# Extracting contact resistivity when the layer's thickness matters

## Question

I have a model n⁺ GaAs layer, 200 nm thick, on a semi-insulating substrate, with a long metal contact on top. I want its bulk resistivity $\rho_b$ and the specific contact resistivity $\rho_c$. The data below are made up for this exercise. $V_1$ and $V_2$ are potentials at the layer's lower face relative to the metal, at distances $x_1$ and $x_2$ under the contact from its leading edge.

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| sheet resistance $R_{sh}$ | 40.0 Ω | 0.4 Ω |
| thickness $t$ | 200 nm | 5 nm |
| $V_1$ at $x_1$ = 1000 nm | 2.20 mV | 0.02 mV |
| $V_2$ at $x_2$ = 2000 nm | 0.150 mV | 0.002 mV |
| separation $d=x_2-x_1$ | 1000 nm | 10 nm |

Can I fit a decay length $L$ and use $\rho_c=R_{sh}L^2$?

## Answer

That formula overestimates $\rho_c$ here. Current also has to cross the layer vertically, so use the two-dimensional decay law.

**Model.** Take a uniform, isotropic layer, an insulating substrate, an equipotential metal at zero potential, an ohmic interface and a semi-infinite contact. $R_{sh}=\rho_b/t$ is the same under the contact as beside it. Let $z$ run upward from the substrate. The slowest mode is

$$\phi=A e^{-kx}\cos(kz),\qquad 0<kt<\pi/2.$$

It satisfies Laplace's equation and carries no current through $z=0$. At $z=t$, the upward current density $-\rho_b^{-1}\partial_z\phi$ equals $\phi/\rho_c$, so

$$k\tan(kt)=\frac{\rho_b}{\rho_c}.$$

The other modes have $kt>\pi$. Relative to the slowest mode, they shrink between the edge and $x_1$ by a factor of at least $e^{(\pi-kt)x_1/t}$, which is 4.5 × 10⁵ for the $k$ found below. I therefore assign both readings to the slowest mode.

**Inversion.** The readings give

$$k=\frac{\ln(V_1/V_2)}{d},\qquad \rho_b=R_{sh}t,\qquad \rho_c=\frac{R_{sh}t}{k\tan(kt)}.$$

Hence $L=1/k$ = 372 nm and $kt$ = 0.537.

To see the thickness correction, expand for small $kt$, which corresponds to $\rho_bt/\rho_c\ll1$:

$$\frac{1}{kt\tan(kt)}=\frac{1}{(kt)^2}-\frac13+O\big((kt)^2\big)
\;\Rightarrow\; L^2\approx\frac{\rho_c}{R_{sh}}+\frac{t^2}{3}.$$

| Formula for $\rho_c$ | Result (Ω cm²) |
|---|---:|
| $R_{sh}L^2$ | 5.55 × 10⁻⁸ |
| $R_{sh}(L^2-t^2/3)$ | 5.01 × 10⁻⁸ |
| $R_{sh}t/[k\tan(kt)]$ | 5.00 × 10⁻⁸ |

**Errors.** Differentiate the logarithms, with $s=2kt/\sin(2kt)$:

$$\frac{\delta\rho_c}{\rho_c}=\frac{\delta R_{sh}}{R_{sh}}-(1+s)\frac{\delta k}{k}-(s-1)\frac{\delta t}{t},$$

$$\frac{\delta k}{k}=\frac{\delta V_1/V_1-\delta V_2/V_2}{\ln(V_1/V_2)}-\frac{\delta d}{d}.$$

For small, independent errors with standard uncertainties $\sigma$, the variances add:

$$\left(\frac{\sigma_k}{k}\right)^2=\frac{(\sigma_{V_1}/V_1)^2+(\sigma_{V_2}/V_2)^2}{\ln^2(V_1/V_2)}+\left(\frac{\sigma_d}{d}\right)^2,$$

$$\left(\frac{\sigma_{\rho_c}}{\rho_c}\right)^2=\left(\frac{\sigma_{R_{sh}}}{R_{sh}}\right)^2+(1+s)^2\left(\frac{\sigma_k}{k}\right)^2+(s-1)^2\left(\frac{\sigma_t}{t}\right)^2.$$

For $\rho_b$, the relative variances of $R_{sh}$ and $t$ add.

**Result for this model layer:**

- $\rho_b$ = 8.00 × 10⁻⁴ Ω cm, with standard uncertainty 2.2 × 10⁻⁵ Ω cm.
- $\rho_c$ = 5.00 × 10⁻⁸ Ω cm², with standard uncertainty 1.4 × 10⁻⁹ Ω cm².

Using $R_{sh}L^2$ would raise $\rho_c$ by 10.9 %, more than three times its standard uncertainty.

Thickness $t$ is varied in the plot of the three formulas for $\rho_c$, with $R_{sh}$ = 40.0 Ω and $L$ = 372 nm held fixed. They agree for a thin layer, but $R_{sh}L^2$ overestimates $\rho_c$ more and more as the layer gets thicker. The $t^2/3$ correction removes nearly all of this error at the marked thickness of 200 nm, but it too becomes visibly too high in much thicker layers.

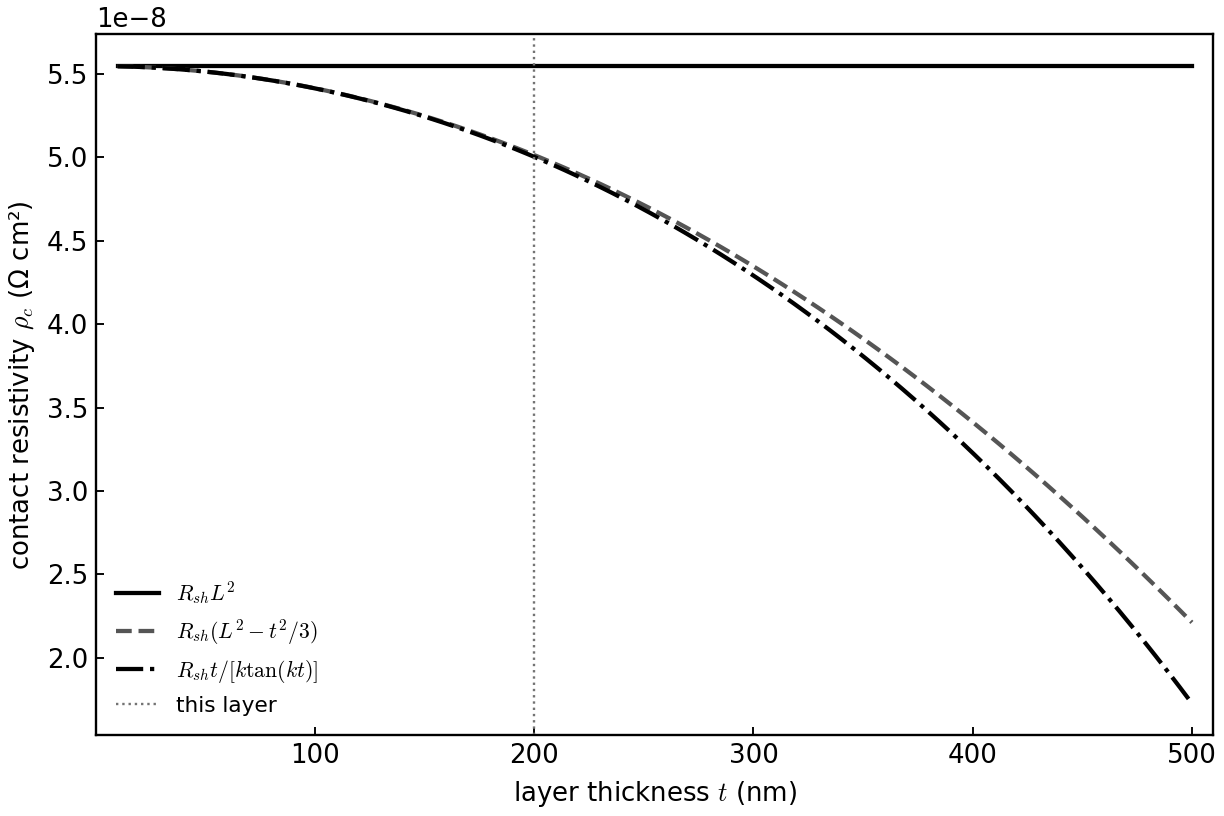

